Dear Marta,

Your question about the silicon double dot is how much one spin can tell us about an unknown state before that state is spoiled. I have set it as a problem, with the solution below.

\textbf{Problem.} A data spin and an ancilla spin, each an electron spin in its own silicon quantum dot, form a model system. In the frame rotating with both Zeeman precessions, their coupling during the gate is assumed to be
\begin{equation}
H=\frac{J}{4}\,\sigma_z\otimes\sigma_z ,\qquad \frac{J}{h}=2\ \mathrm{MHz}\ \text{(assumed)},
\label{eq:H}
\end{equation}
with the data spin written first. The data spin arrives in a Haar-random pure state $|\psi\rangle$. The ancilla starts in the $+1$ eigenstate of $\sigma_x$, the coupling acts for a time $t$, and the ancilla is then measured in the eigenbasis of $\sigma_y$, with outcome $r=\pm$. From $r$ we guess a pure state $|\phi_r\rangle$.

The operation fidelity $F$ is the mean overlap of the data spin's final state with $|\psi\rangle$. The estimation fidelity $G$ is the mean overlap of the best guess with $|\psi\rangle$.

(a) Find the largest $F$ that quantum mechanics allows at a given $G$.

(b) You require $F=0.95$. Find the shortest gate time that gives this $F$ with $G>1/2$, and find $G$. Can another measurement do better?

(c) Suppose the record of $r$ is flipped with an assumed probability $\varepsilon=0.05$, independently of the state and without acting on the data spin. What does this cost?

\textbf{Solution (a).} Take dimension $d$ and one Kraus operator $K_r$ per outcome, with $\sum_r K_r^\dagger K_r=1$. Outcome $r$ has probability $\langle\psi|K_r^\dagger K_r|\psi\rangle$, so
\begin{equation}
F=\sum_r\int d\psi\,|\langle\psi|K_r|\psi\rangle|^2,\qquad
G=\sum_r\int d\psi\,\langle\psi|K_r^\dagger K_r|\psi\rangle\,|\langle\phi_r|\psi\rangle|^2 .
\label{eq:def}
\end{equation}
The average of $|\psi\rangle\langle\psi|\otimes|\psi\rangle\langle\psi|$ commutes with every $U\otimes U$ and lives on the symmetric subspace, which is irreducible under these operators. By Schur's lemma it is proportional to the projector on that subspace, whose dimension is $d(d+1)/2$. Since its trace is 1, it equals $(1+S)/[d(d+1)]$, where $S$ swaps the two copies. With $\mathrm{Tr}[(X\otimes Y)S]=\mathrm{Tr}(XY)$ this gives
\begin{equation}
\int d\psi\,\langle\psi|X|\psi\rangle\langle\psi|Y|\psi\rangle
=\frac{\mathrm{Tr}X\,\mathrm{Tr}Y+\mathrm{Tr}(XY)}{d(d+1)} .
\label{eq:haar}
\end{equation}
The best guess $|\phi_r\rangle$ is the eigenvector of $K_r^\dagger K_r$ with the largest eigenvalue. Let $s_{r1}\ge\dots\ge s_{rd}$ be the singular values of $K_r$. Then
\begin{equation}
F=\frac{d+\sum_r|\mathrm{Tr}K_r|^2}{d(d+1)},\qquad
G=\frac{d+g}{d(d+1)},\qquad g=\sum_r s_{r1}^2 .
\label{eq:FG}
\end{equation}

The singular value decomposition gives $|\mathrm{Tr}K_r|\le\sum_k s_{rk}$. For each $k$, collect the numbers $s_{rk}$ into a vector $v_k$ with index $r$. Then $\|v_1\|^2=g$, and completeness gives $\sum_k\|v_k\|^2=d$. The triangle inequality, followed by the Cauchy--Schwarz inequality for the $d-1$ vectors with $k\ge2$, yields
\begin{equation}
\Bigl(\sum_r|\mathrm{Tr}K_r|^2\Bigr)^{1/2}\le\sum_k\|v_k\|\le\sqrt{g}+\sqrt{(d-1)(d-g)} .
\label{eq:vec}
\end{equation}
Dividing by $\sqrt{d(d+1)}$ and inserting \eqref{eq:FG} gives Banaszek's inequality,
\begin{equation}
\sqrt{F-\frac{1}{d+1}}\le\sqrt{G-\frac{1}{d+1}}+\sqrt{(d-1)\Bigl(\frac{2}{d+1}-G\Bigr)} .
\label{eq:ban}
\end{equation}
For $d=2$, squaring both sides gives
\begin{equation}
F\le\frac23+\frac13\sqrt{1-(6G-3)^2} .
\label{eq:arc}
\end{equation}
The largest eigenvalue of $K_r^\dagger K_r$ is at least half its trace, so $g\ge1$ and $G\ge1/2$. Equality in \eqref{eq:arc} is therefore the arc of
\begin{equation}
\Bigl(F-\frac23\Bigr)^2+4\Bigl(G-\frac12\Bigr)^2=\frac19
\label{eq:ell}
\end{equation}
with $F\ge2/3$ and $G\ge1/2$. The gate in (b) reaches this arc.

\textbf{Solution (b).} Define $\theta=Jt/(2\hbar)$. The coupling turns the ancilla about $z$ by $+\theta$ if the data spin is in $|0\rangle$ and by $-\theta$ if it is in $|1\rangle$, where $\sigma_z|0\rangle=|0\rangle$. Projecting the ancilla on the $\pm1$ eigenstates of $\sigma_y$ leaves
\begin{equation}
K_\pm=e^{\mp i\pi/4}
\begin{pmatrix}\cos(\pi/4\mp\theta/2)&0\\0&\cos(\pi/4\pm\theta/2)\end{pmatrix} .
\label{eq:K}
\end{equation}
For $0\le\theta\le\pi/2$ both cosines are non-negative. Their squares are $(1\pm\sin\theta)/2$ and $(1\mp\sin\theta)/2$, and twice their product is $\cos\theta$. Hence $|\mathrm{Tr}K_\pm|^2=1+\cos\theta$, and the largest eigenvalue of $K_\pm^\dagger K_\pm$ is $(1+\sin\theta)/2$. The best guess is $|0\rangle$ for $r=+$ and $|1\rangle$ for $r=-$. Equation \eqref{eq:FG} becomes
\begin{equation}
F=\frac{2+\cos\theta}{3},\qquad G=\frac12+\frac{\sin\theta}{6} .
\label{eq:gate}
\end{equation}
These values satisfy \eqref{eq:ell} for every $\theta$ in the interval, so the gate is optimal there.

Your requirement gives $\cos\theta=3F-2=0.850$, so $\theta=0.555$ rad. The gate time is
\begin{equation}
t=\frac{2\hbar\theta}{J}=\frac{\theta}{\pi J/h}
=\frac{0.555}{\pi\times 2\ \mathrm{MHz}}=88.3\ \mathrm{ns},
\label{eq:t}
\end{equation}
and the estimation fidelity is
\begin{equation}
G=\frac12+\frac{0.527}{6}=0.5878 .
\label{eq:G}
\end{equation}
The right side of \eqref{eq:arc} falls as $G$ rises from $1/2$. No measurement with one Kraus operator per outcome can therefore keep $F\ge0.95$ and exceed this $G$.

\textbf{Solution (c).} The flip changes the record and leaves the data spin alone, so $F$ stays at $0.95$. The operator that gives the probability of a recorded $+$ is $(1-\varepsilon)K_+^\dagger K_++\varepsilon K_-^\dagger K_-$. For $\varepsilon<1/2$ its largest eigenvalue is $[1+(1-2\varepsilon)\sin\theta]/2$, and a recorded $-$ gives the same value. Thus
\begin{equation}
G_\varepsilon=\frac12+\frac{(1-2\varepsilon)\sin\theta}{6}=0.5790 .
\label{eq:Gn}
\end{equation}
With faultless records, a weaker gate reaches the same estimation fidelity at an angle $\theta'$ given by
\begin{equation}
\sin\theta'=(1-2\varepsilon)\sin\theta,\qquad \theta'=0.494\ \mathrm{rad},\qquad
t'=\frac{2\hbar\theta'}{J}=78.6\ \mathrm{ns} .
\label{eq:ts}
\end{equation}
Its operation fidelity lies on the arc:
\begin{equation}
F'=\frac{2+\cos\theta'}{3}=0.9602 .
\label{eq:Fb}
\end{equation}
The flipped records therefore cost $F'-F=0.010$ in operation fidelity at fixed $G$. At fixed gate time they cost $G-G_\varepsilon=0.0088$ in estimation fidelity.

The operation fidelity $F$, set by the gate time, is the horizontal axis of the figure, which shows the estimation fidelity for faultless records and for records flipped with $\varepsilon=0.05$. Both curves fall to 1/2 at $F=1$ and are steepest there, so the first small loss of $F$ buys the most information. The vertical gap between them is the cost of the flips at fixed gate time, and the horizontal gap is their cost at fixed estimation fidelity.

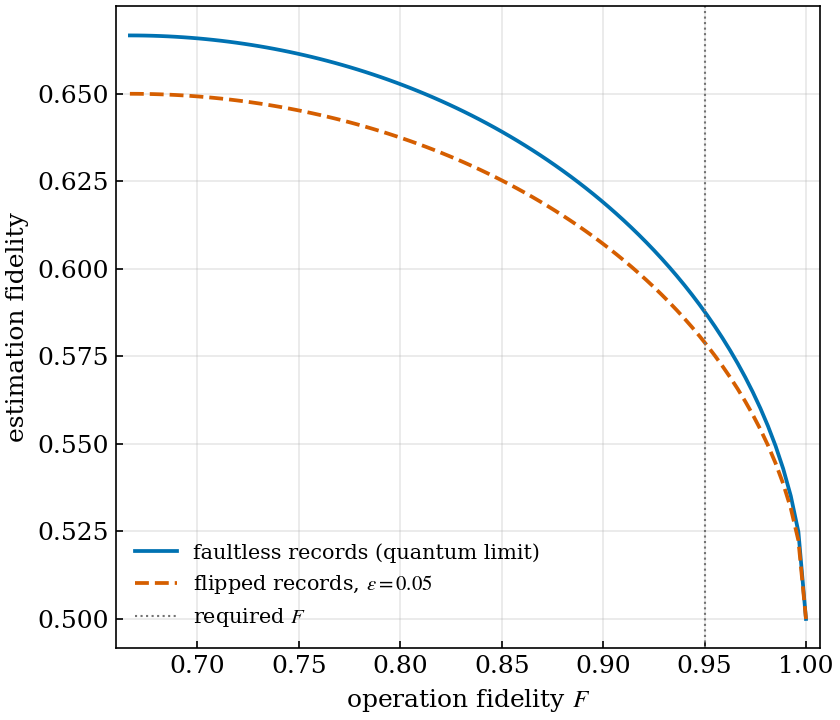

Yours,

Tomas